# Germanosilicide tie lines and the rejection of germanium

Dear colleague,

When you bring nickel germanosilicide, $\mathrm{Ni(Si}_{1-u}\mathrm{Ge}_u)$, to equilibrium with the alloy $\mathrm{Si}_{1-x}\mathrm{Ge}_x$, one free-energy difference ties the germanium fractions $u$ and $x$ together. I derive this relation for you in a chain of problems and use it to find how much germanium leaves the contact layer. My model has five premises.

1. Two phases are present, the germanosilicide and the alloy, each uniform in composition, at a common absolute temperature $T$ and a fixed pressure. No other phase is admitted.
2. The germanosilicide has one Ni atom and one site for Si or Ge per formula unit. The alloy holds no Ni.
3. Both phases are ideal solutions at all compositions. Every arrangement of Si and Ge on the sites has the same free energy, the composition-weighted mean of the values for the two end members, which are taken in the structure of that solution.
4. Elastic and interface energies are left out.
5. Si and Ge pass between the phases until the Gibbs free energy is at its minimum, while the total amounts of Ni, Si and Ge stay fixed.

Let $G_{\mathrm{NiSi}}$ and $G_{\mathrm{NiGe}}$ be the free energies of formation from the pure solid elements at the temperature $T$, per formula unit. A formula unit has two atoms, so you must double a value quoted per mole of atoms and divide it by Avogadro's number. With $k$ for Boltzmann's constant, I define

$$\Delta G=G_{\mathrm{NiGe}}-G_{\mathrm{NiSi}},\qquad K=\exp\left(-\frac{\Delta G}{kT}\right).$$

Thus $\Delta G>0$, or $K<1$, means that NiSi has the lower free energy of formation.

## Problem 1. The free energies of the two phases

*Find the free energy of the alloy per atom and that of the germanosilicide per formula unit.*

**Solution.** Put $nc$ germanium atoms and $n(1-c)$ silicon atoms on $n$ sites. The number of arrangements is

$$\Omega=\frac{n!}{(nc)!\,[n(1-c)]!}.$$

For large $n$, Stirling's formula gives $\ln\Omega=-n\varphi(c)$, where

$$\varphi(c)=c\ln c+(1-c)\ln(1-c).$$

By premise 3 the arrangements are equally probable, so the entropy $k\ln\Omega$ adds $kT\varphi(c)$ per site to the free energy. The Ni atoms have their own sites and add no entropy of mixing. Each phase therefore has one mixing site per counting unit, which is an atom for the alloy and a formula unit for the germanosilicide.

Because the amount of each element is fixed, I may set the free energies of the pure elements to zero without moving the minimum. The alloy (index $a$) and the germanosilicide (index $m$) then have

$$g_a(x)=kT\varphi(x),\qquad g_m(u)=G_{\mathrm{NiSi}}+u\,\Delta G+kT\varphi(u).\tag{1}$$

The derivatives we need are

$$\varphi'(c)=\ln\frac{c}{1-c},\qquad \varphi''(c)=\frac{1}{c(1-c)}>0.\tag{2}$$

The slope $\varphi'$ rises steadily from $-\infty$ at $c=0$, through zero at $c=1/2$, to $+\infty$ at $c=1$.

## Problem 2. The equilibrium condition

*A closed system contains $N$ atoms of Si and Ge together, of which a fraction $x_0$ is Ge, and $fN$ atoms of Ni. Take $0<x_0<1$ and $0<f<1$. Find the relation between $u$ and $x$ at equilibrium, and show that the equilibrium is unique.*

**Solution.** By premise 2 the nickel makes $fN$ formula units of germanosilicide and leaves $(1-f)N$ atoms in the alloy. The germanium balance and the total free energy $G$ are

$$fu+(1-f)x=x_0,\tag{3}$$

$$G/N=f\,g_m(u)+(1-f)\,g_a(x).\tag{4}$$

The balance leaves one free variable. I choose $u$, so that $dx/du=-f/(1-f)$. Equations (1) and (2) give

$$\frac{1}{N}\frac{dG}{du}=f\left[\Delta G+kT\ln\frac{u}{1-u}-kT\ln\frac{x}{1-x}\right],$$

$$\frac{1}{N}\frac{d^2G}{du^2}=fkT\left[\frac{1}{u(1-u)}+\frac{f}{1-f}\,\frac{1}{x(1-x)}\right]>0.$$

At the lower end of the allowed interval of $u$, either $u=0$ or $x=1$, and the first derivative tends to $-\infty$. At the upper end, either $u=1$ or $x=0$, and it tends to $+\infty$. Since the second derivative is positive, the first vanishes at a single point in between, and that point is the minimum. Setting the bracket to zero gives

$$\boxed{\frac{u}{1-u}=\frac{x}{1-x}\,\exp\left(-\frac{\Delta G}{kT}\right).}\tag{5}$$

This is the equality of slopes $g_m'(u)=g_a'(x)$. It is also the law of mass action, with equilibrium constant $K$, for the exchange

$$\mathrm{NiSi}+\mathrm{Ge}_{\text{alloy}}\rightleftharpoons\mathrm{NiGe}+\mathrm{Si}_{\text{alloy}}.$$

Neither $f$ nor $x_0$ appears in (5). The $x$ that you must insert is the composition of the alloy touching the germanosilicide once equilibrium is reached.

## Problem 3. The tie lines

*Decide which phase is richer in germanium. Show that the tie lines in the Ni–Si–Ge composition triangle do not cross, and find the largest difference $x-u$ for $\Delta G>0$.*

**Solution.** Solving (5) for $u$ gives

$$u=\frac{Kx}{Z(x)},\qquad Z(x)=1-x+Kx,\tag{6}$$

and subtraction from $x$ gives

$$x-u=\frac{(1-K)\,x(1-x)}{Z(x)}.\tag{7}$$

For $0<x<1$ we have $Z>0$, so $x-u$ has the sign of $1-K$, which is the sign of $\Delta G$. **A positive $\Delta G$ makes the germanosilicide poorer in germanium than the alloy touching it.** For $\Delta G=0$ the two fractions are equal, and for $\Delta G<0$ their order is reversed. From here on I take $\Delta G>0$.

In atom fractions of (Ni, Si, Ge), the alloy lies at $(0,\,1-x,\,x)$ and the germanosilicide at $\left(\tfrac12,\,\tfrac{1-u}{2},\,\tfrac u2\right)$. The two phases thus occupy two parallel lines in the triangle, and a tie line is the segment joining a pair of points that obey (6). Differentiation gives

$$\frac{du}{dx}=\frac{K}{Z^2}>0.\tag{8}$$

Both ends of a tie line move toward the germanium side together, so two tie lines cannot cross. The straight line from the alloy point to the Ni corner keeps the ratio of Ge to Si fixed and meets the germanosilicide line at $u=x$. By (7), the tie line ends on the NiSi side of that point.

The difference $x-u$ vanishes at $x=0$ and $x=1$ and is positive in between. It is stationary where $du/dx=1$, that is, where $Z=\sqrt K$. This single stationary point is its maximum:

$$x^*=\frac{1}{1+\sqrt K},\qquad u^*=\frac{\sqrt K}{1+\sqrt K},\qquad x^*-u^*=\tanh\frac{\Delta G}{4kT}.\tag{9}$$

## Problem 4. Germanium rejection from a closed layer

*Suppose that nickel has converted a fraction $f$ of an alloy layer of composition $x_0$ without sorting Si from Ge, so that the starting state is $u=x=x_0$. Find the compositions after equilibration and their dependence on $f$.*

**Solution.** In the starting state the bracket in $dG/du$ equals $\Delta G$, which is positive. The free energy therefore falls when $u$ falls: germanium leaves the germanosilicide, and silicon from the alloy replaces it atom for atom.

To find where this ends, insert (6) into (3) and multiply by $Z$. The result is the quadratic equation

$$Ax^2-Bx+x_0=0,$$

$$A=(1-f)(1-K),\qquad B=1+(1-K)(x_0-f).$$

Its left side equals $x_0>0$ at $x=0$ and $-K(1-x_0)<0$ at $x=1$. Since $A>0$, the smaller root lies between 0 and 1 and the larger lies beyond 1. The alloy composition is therefore

$$x=\frac{2x_0}{B+\sqrt{B^2-4Ax_0}},\tag{10}$$

and $u$ follows from (6). The balance (3) can be rearranged as

$$x-x_0=f\,(x-u),\qquad x_0-u=(1-f)(x-u).\tag{11}$$

Together with (7), this proves $u<x_0<x$. The germanosilicide rejects $x_0-u$ germanium atoms per formula unit, and the remaining alloy is enriched by receiving them.

Differentiating (3) with respect to $f$ at fixed $x_0$ and $K$, and using (8), gives

$$\frac{dx}{df}=\frac{x-u}{1-f+fK/Z^2}>0.$$

The more of the layer you convert, the richer in germanium both phases end up, and the less germanium is rejected per formula unit. Equations (11) and (5) give the two limits:

$$f\to0:\qquad x\to x_0,\qquad u\to\frac{Kx_0}{1-x_0+Kx_0},$$

$$f\to1:\qquad u\to x_0,\qquad x\to\frac{x_0}{x_0+K(1-x_0)}.$$

In the first limit the alloy acts as a reservoir of fixed composition. In the second the germanosilicide keeps its starting composition and sets that of the vanishing remnant of alloy.

## Problem 5. The free energy released

*Find the free energy $W$ released, per formula unit of germanosilicide, between the starting state of Problem 4 and equilibrium.*

**Solution.** Define $D(a,b)$ as the height of $\varphi$ at $a$ above its tangent at $b$:

$$D(a,b)=\varphi(a)-\varphi(b)-\varphi'(b)(a-b)=a\ln\frac ab+(1-a)\ln\frac{1-a}{1-b}.$$

Because $\varphi''>0$, this height is positive for $a\ne b$. With $u$ and $x$ at their equilibrium values, (1) gives

$$g_m(x_0)-g_m(u)=g_m'(u)(x_0-u)+kT\,D(x_0,u),$$

$$g_a(x_0)-g_a(x)=g_a'(x)(x_0-x)+kT\,D(x_0,x).$$

Add these with the weights $f$ and $1-f$ of (4). The two slopes are equal by (5), and their common factor $f(x_0-u)+(1-f)(x_0-x)$ vanishes by (3). The linear terms therefore cancel, and division by $f$ leaves

$$W=kT\left[D(x_0,u)+\frac{1-f}{f}\,D(x_0,x)\right]>0.\tag{12}$$

As $f\to0$, the difference $x-x_0$ is of order $f$ by (11). Then $D(x_0,x)$ is of order $f^2$, and the second term of (12) vanishes. In the first term, $u=Kx_0/Z(x_0)$ and $1-u=(1-x_0)/Z(x_0)$, so the reservoir value is

$$W_0=x_0\,\Delta G+kT\ln(1-x_0+Kx_0).\tag{13}$$

For $x_0=1/2$ this becomes $W_0=kT\ln\cosh(\Delta G/2kT)$.

## Problem 6. From your readings to $\Delta G$

*Express $\Delta G$ and its uncertainty through readings of $u$ and $x$ at equilibrium. What happens if you use the starting composition $x_0$ in place of $x$?*

**Solution.** The logarithm of (5) gives

$$\Delta G=kT\left[\varphi'(x)-\varphi'(u)\right]=kT\ln\frac{x(1-u)}{u(1-x)}.\tag{14}$$

For samples equilibrated at one temperature, the model thus predicts that $\ln[u/(1-u)]$ is a linear function of $\ln[x/(1-x)]$, with slope 1 and intercept $-\Delta G/kT$.

Let your readings have independent standard errors $\sigma_u$ and $\sigma_x$, and let $T$ be known. Propagation of errors to first order, with (2), gives

$$\sigma_{\Delta G}=kT\sqrt{\left[\frac{\sigma_u}{u(1-u)}\right]^2+\left[\frac{\sigma_x}{x(1-x)}\right]^2}.\tag{15}$$

If you put $x_0$ into (14) in place of $x$, you obtain the apparent value

$$\Delta G_{\mathrm{app}}=kT\left[\varphi'(x_0)-\varphi'(u)\right]=\Delta G-kT\left[\varphi'(x)-\varphi'(x_0)\right].\tag{16}$$

Since $u<x_0<x$ and $\varphi'$ is increasing, $0<\Delta G_{\mathrm{app}}<\Delta G$. The substitution keeps the sign but underestimates the size.

For $x_0=f=1/2$ the balance reads $u+x=1$, so $\varphi'(x)=-\varphi'(u)$. Equation (14) then gives $u/(1-u)=\sqrt K$, which is the tie line of largest difference in (9). Because $\varphi'(1/2)=0$, the apparent value in this case is $\Delta G/2$.

## Problem 7. An alloy with $x$ = 0.5 at 500 °C

*Take an assumed model value $\Delta G$ = 0.20 eV per formula unit; all results that rest on it are the model's. (a) Find the germanosilicide in equilibrium with an alloy of $x$ = 0.5 at 500 °C, and the rejection when this alloy is a reservoir. (b) Repeat for a closed layer that starts at $x_0$ = 0.5. (c) Find how well readings of the compositions determine $\Delta G$.*

**Solution.** (a) The absolute temperature is 773.15 K, so $kT$ = 66.6 meV. Hence $\Delta G/kT$ = 3.00 and $K$ = 0.0497. The alloy has equal amounts of Si and Ge, so $x/(1-x)=1$, and (5) reduces to

$$u=\frac{K}{1+K}=\frac{1}{1+\exp(\Delta G/kT)}.$$

This gives **$u$ = 0.0473**. The tie line runs from the alloy at (Ni, Si, Ge) = (0, 1/2, 1/2) to the germanosilicide at (1/2, 0.476, 0.024).

A germanosilicide that starts with the composition of the reservoir rejects 0.453 germanium atoms per formula unit. This is a fraction 0.905 of the germanium it held. By (13), the exchange releases $W_0$ = 57.1 meV per formula unit.

(b) For the closed layer I take $x$ from (10), $u$ from (6), $W$ from (12) and $\Delta G_{\mathrm{app}}$ from (16). The first and last rows are the limits of Problem 4.

| $f$ | $x$ | $u$ | $x_0-u$ | $W$ (meV) | $\Delta G_{\mathrm{app}}$ (eV) |
|---|---|---|---|---|---|
| $\to0$ | 0.500 | 0.047 | 0.453 | 57.1 | 0.200 |
| 0.25 | 0.640 | 0.081 | 0.419 | 48.5 | 0.162 |
| 0.5 | 0.818 | 0.182 | 0.318 | 34.5 | 0.100 |
| 0.75 | 0.919 | 0.360 | 0.140 | 16.2 | 0.038 |
| $\to1$ | 0.953 | 0.500 | 0 | 0 | 0 |

Every row obeys the same relation (5), and the germanium balance selects which tie line the layer reaches. Converting half the layer gives the largest difference, $x-u$ = 0.635, in agreement with (9). The last row shows that a germanosilicide with $u$ = 0.5 is in equilibrium with an alloy of $x$ = 0.953.

The germanium fractions $x$ and $u$ from (10) and (6) are plotted against the converted fraction $f$ for $x_0$ = 0.5 at 500 °C, with the assumed $\Delta G$ = 0.20 eV. Both rise with $f$, the alloy staying above $x_0$ and the germanosilicide below it, and they lie farthest apart at $f=1/2$. You can read the rejection $x_0-u$ as the distance of the lower curve from the line $x_0$: it shrinks from 0.453 in the reservoir limit to zero at full conversion.

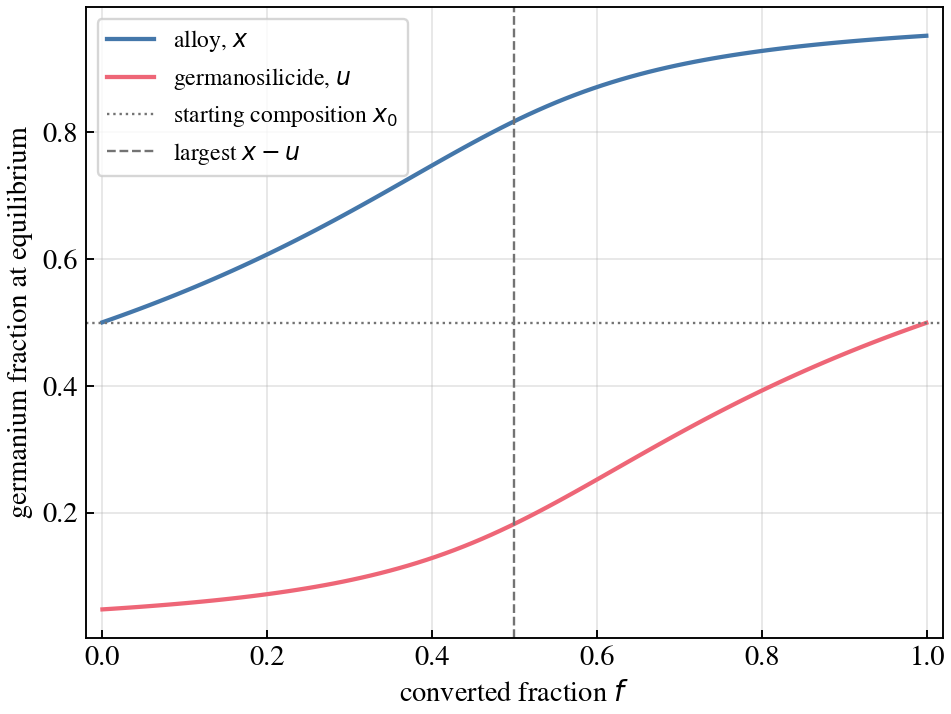

(c) Suppose that you read both compositions of part (a) with a standard error of 0.01. Equation (15) then gives $\sigma_{\Delta G}$ = 15 meV, with the larger contribution coming from $u$.

To see how $u$ responds to the assumed parameter, keep the reservoir at $x$ = 0.5 and take two other assumed values. For $\Delta G$ = 0.30 eV the model gives $u$ = 0.011, and for $\Delta G$ = 0.10 eV it gives $u$ = 0.182.

The latter equals the $u$ of the half-converted layer with $\Delta G$ = 0.20 eV, as the factor 1/2 of Problem 6 requires. A reading of $u$ cannot separate these two cases, but the alloy does: it has $x$ = 0.5 in the first and $x$ = 0.818 in the second. To obtain $\Delta G$ from (14), you should therefore read $u$ together with the composition of the alloy that touches the germanosilicide after equilibration.